# Appendix: Failure probability from 500 inverters without a failure

## Model and data

A variability simulation draws $n$ FinFET inverters independently from one distribution of device parameters, at fixed supply voltage and temperature. For each inverter the low-level noise margin is $M=V_{IL}-V_{OL}$. Here $V_{IL}$ is the lower input voltage at which the transfer curve has slope $-1$, and $V_{OL}$ is the output voltage at the upper such point. An inverter fails if $M\le 0$, and $p=P(M\le 0)$ is its failure probability.

The following data were made for this exercise. The three voltages are rounded to 0.1 mV.

| Quantity | Value |
|---|---|
| Inverters simulated, $n$ | 500 |
| Reported margins at or below zero | 0 |
| Mean of the reported margins, $\bar y$ | 96.4 mV |
| Standard deviation of the reported margins, $s_y$ (divisor $n-1$) | 24.1 mV |
| Smallest reported margin, $y_{\min}$ | 21.7 mV |

Each reported margin is $y_i=x_i+e_i$, where $x_i$ is the margin free of numerical error. The errors obey $|e_i|\le\varepsilon$, with an assumed $\varepsilon$ of 0.5 mV. The rounding error of each tabulated voltage is at most $r$ = 0.05 mV.

**Problem.** Find an upper confidence bound on $p$ at level $1-\alpha$, with $\alpha$ = 0.05, without a premise on the shape of the margin distribution. Then take the $x_i$ to be normal with unknown mean $\mu$ and standard deviation $\sigma$, infer these parameters and $p$, and carry the errors of the data through.

## The bound without a distribution shape

The first step is to establish that the count of zero survives the numerical errors. Every error-free margin satisfies

$$x_i\ \ge\ y_{\min}-r-\varepsilon .$$

The right-hand side is 21.1 mV. It is positive, so none of the $x_i$ is a failure.

For independent inverters with a common $p$, the probability of no failure is $(1-p)^n$. Consider the rule that states $p\le p_u$ if there is no failure, and states the trivial bound $p\le 1$ otherwise. The rule is wrong if $p>p_u$ and no failure occurs. To keep the probability of this error at or below $\alpha$ for every $p$, choose

$$(1-p_u)^n=\alpha,\qquad p_u=1-\alpha^{1/n}.$$

For $p>p_u$ the error probability $(1-p)^n$ is then less than $\alpha$. For $p\le p_u$ the statement is true. A smaller number $c<p_u$ would not serve: for any $p$ between $c$ and $p_u$ the rule would err with probability $(1-p)^n>\alpha$.

With $u=\ln(1/\alpha)/n$ the bound reads $p_u=1-e^{-u}$. For $u>0$,

$$u-\frac{u^2}{2}<1-e^{-u}<u ,$$

so $u$ exceeds $p_u$ by less than $u^2/2$. The data give

- $p_u$ = 0.005974,
- $\ln(1/\alpha)/n$ = 0.005991,
- $3/n$ = 0.006000.

At 95 percent confidence $\ln(1/\alpha)$ = 2.996, which is less than 3. Hence $3/n$ is also a valid upper bound at this level.

The confidence level belongs to the rule over repeated simulations. It is not a probability distribution for the fixed number $p$.

## Parameters of the normal model

Now let the $x_i$ be normal. The mean and standard deviation of the data estimate $\mu$ and $\sigma$, and the distance of the mean from failure in standard deviations is

$$\beta=\frac{\mu}{\sigma},\qquad \hat\beta=\frac{\bar y}{s_y},\qquad p=\Phi(-\beta)=\frac12\,\mathrm{erfc}\!\left(\frac{\beta}{\sqrt2}\right),$$

where $\Phi$ is the standard normal distribution function. The estimates are $\hat\mu$ = 96.4 mV, $\hat\sigma$ = 24.1 mV, $\hat\beta$ = 4 and $\hat p=\Phi(-\hat\beta)$ = 3.17 × 10⁻⁵.

### Sampling error

Let $\bar x$ and $s_x$ be the mean and standard deviation of the error-free margins. For a normal sample they are independent, with

$$\mathrm{Var}(\bar x)=\frac{\sigma^2}{n},\qquad \mathrm{Var}(s_x^2)=\frac{2\sigma^4}{n-1}.$$

Since $\delta(s_x^2)\approx2\sigma\,\delta s_x$, to first order $\mathrm{Var}(s_x)\approx\sigma^2/[2(n-1)]$. The standard errors are therefore 1.08 mV for $\hat\mu$ and 0.763 mV for $\hat\sigma$. Differentiating the ratio gives

$$\delta\hat\beta\approx\frac{\delta\bar x}{\sigma}-\beta\,\frac{\delta s_x}{\sigma},\qquad
S(\beta)^2=\frac1n+\frac{\beta^2}{2(n-1)},$$

where $S$ is the first-order standard error of $\hat\beta$. Here $S(\hat\beta)$ = 0.134. An error in the standard deviation shifts $\hat\beta$ by $\beta$ times as much as an equal error in the mean.

For the failure probability, $dp/d\beta=-\varphi(\beta)$ with the normal density $\varphi$, so that

$$\frac{\delta p}{p}\approx-\lambda\,\delta\beta,\qquad \lambda=\frac{\varphi(\beta)}{\Phi(-\beta)} .$$

At $\hat\beta$ the factor $\lambda$ is 4.23. One standard error of $\hat\beta$ thus corresponds to a first-order change of 0.567 in $\ln p$.

### Numerical and rounding error

The numerical errors shift the mean by at most $\varepsilon$. For the standard deviation, let $Q$ be the projection that subtracts the mean from a vector of $n$ values. Then $s_y=\|Qy\|/\sqrt{n-1}$, and the triangle inequality gives

$$|s_y-s_x|\le\frac{\|Qe\|}{\sqrt{n-1}}\le\frac{\|e\|}{\sqrt{n-1}}\le\varepsilon'=\varepsilon\sqrt{\frac{n}{n-1}} .$$

Adding the rounding errors yields an enclosure of the ratio $\bar x/s_x$:

$$\beta_-=\frac{\bar y-\varepsilon-r}{s_y+\varepsilon'+r}\ \le\ \frac{\bar x}{s_x}\ \le\ \frac{\bar y+\varepsilon+r}{s_y-\varepsilon'-r}=\beta_+ .$$

Both denominators and both numerators are positive for these data. The limits are $\beta_-$ = 3.89 and $\beta_+$ = 4.12.

### Combined limit

Define $z$ by $\Phi(-z)=\alpha$, which gives $z$ = 1.645. If $\hat\beta$ is treated as normal with standard deviation $S$, an approximate lower confidence limit for $\beta$ is

$$g(\bar x/s_x),\qquad g(b)=b-z\,S(b).$$

Because $S(b)\ge b/\sqrt{2(n-1)}$, the slope obeys

$$g'(b)=1-\frac{z\,b}{2(n-1)S(b)}\ \ge\ 1-\frac{z}{\sqrt{2(n-1)}}>0 .$$

The function $g$ increases, so its smallest value over the enclosure is $g(\beta_-)$ = 3.67. The corresponding upper limit on the failure probability is

$$p_N=\Phi\bigl(-g(\beta_-)\bigr),$$

with the value 1.20 × 10⁻⁴.

## Result

| Statement about $p$ | Value | Premises |
|---|---|---|
| Upper bound $p_u$ | 0.00597 | independent inverters, common $p$, bounded numerical error |
| Estimate $\hat p$ | 3.17 × 10⁻⁵ | normal margins in addition |
| Approximate upper limit $p_N$ | 1.20 × 10⁻⁴ | normal margins, first-order sampling error |

The bound $p_u$ is 49.8 times $p_N$. This factor comes from the normal premise, which extends the fitted distribution to margins below the smallest one observed.

Under the fitted normal model the count of zero has probability $(1-\hat p)^n$ = 0.984, and at $p=p_u$ it has probability $\alpha$. Every $p$ from $\hat p$ to $p_u$ gives the observed count a probability of at least $\alpha$.

To reach $p_N$ without the normal premise, a new simulation with no failures would need

$$n'\ \ge\ \frac{\ln\alpha}{\ln(1-p_N)},$$

which follows from $1-\alpha^{1/n'}\le p_N$. The smallest such integer is 24988 inverters.

The number $m$ of inverters simulated without a failure is varied in the figure, which shows the shape-free bound $1-\alpha^{1/m}$ at fixed $\alpha$ = 0.05. The bound falls almost in inverse proportion to $m$, from $p_u$ = 0.00597 at $m=n$ to the level $p_N$ = 1.20 × 10⁻⁴ at the smallest $n'$. The level $p_N$ is held at its value from the present data.

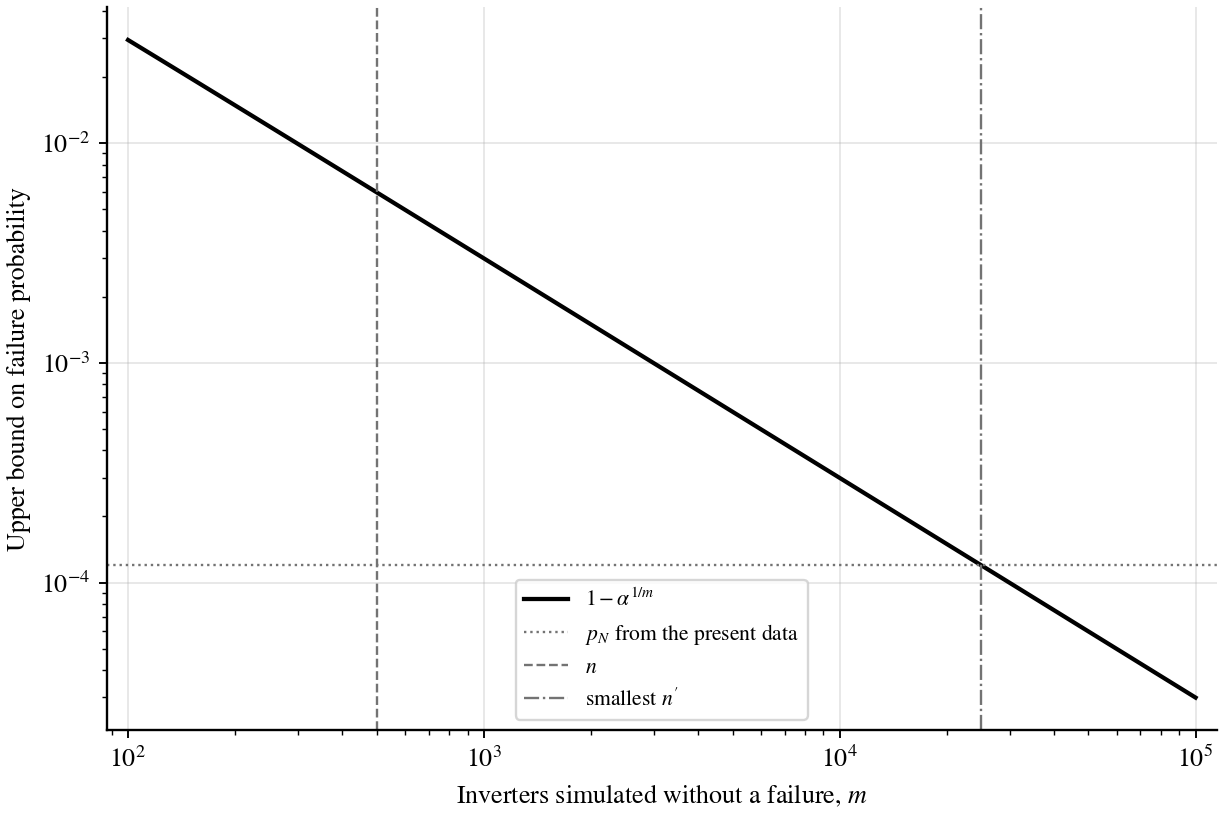

